Atoms A and B sit on an fcc lattice in a periodic box. Each nearest-neighbour pair costs $+J$ if like and $-J$ if unlike ($J>0$), and a field $h$ favours A. Panels (a) to (c) show ground states of this model, seen along $y$. Each frame marks a binary choice that costs no energy. Panel (d) counts the $W$ states these choices generate in a box of $N=L^3/2$ sites.

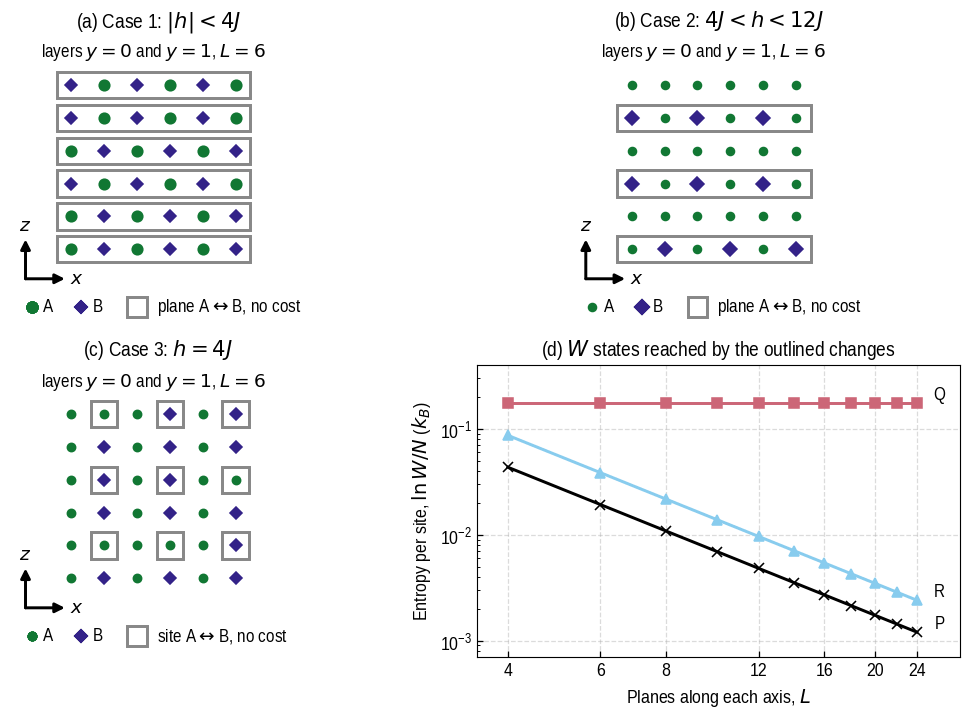

1. **Look first at what one frame encloses.** In (a) and (b) it is a whole plane normal to $z$, extending along $y$ as well. In (c) it is a single site. Flipping one atom inside a framed plane would cost energy; exchanging A and B throughout the plane does not, because every atom in it sees equal numbers of A and B in the adjacent planes, or only A on both sides.

2. **Check that the choices in (c) are independent.** No two framed sites are nearest neighbours. Each has eight A and four B neighbours, whatever the other frames hold, so its energy is $(8-4)Js-hs$, with $s=+1$ for A and $-1$ for B. This vanishes for both kinds at $h=4J$, and only there.

3. **Now turn frames into entropy.** Independent binary choices give
$$\frac{\ln W}{N}=\frac{\ln 2}{n},\qquad n=\text{sites per free choice}.$$
In (c), divide all the sites drawn by the framed ones to get $n$. The result fixes the height of the one flat curve in (d), since enlarging the box adds sites and choices in proportion. Other ground states exist at this field, so that height is a lower bound on the full ground-state entropy.

4. **Read the slope of the other two curves.** From $L=4$ to $L=12$ each falls by a factor of about nine, the square of three. A plane holds $L^2/2$ sites, so $n$ grows as $L^2$: the number of states rises exponentially with $L$, yet the entropy per site tends to zero.

5. **Use the gap between them to assign the letters.** The vertical distance is the same at every $L$, a factor of two. Compare how many rows are framed in (a) and in (b): the panel with fewer choices has the larger $n$ and therefore the lower curve.

6. **Apply the rule to a box that isn't a cube.** Take Case 1 with 8 planes along $x$, 8 along $y$ and 64 along $z$, again shifting the planes normal to $z$. The box has 2048 sites, exactly as many as the cube with $L=16$. But $n$ is the content of one plane, $8\times8/2=32$, and the height has dropped out. The entropy per site is therefore the one plotted at $L=8$, four times that of the equally large cube. Stacking more planes never dilutes this entropy; only widening them does.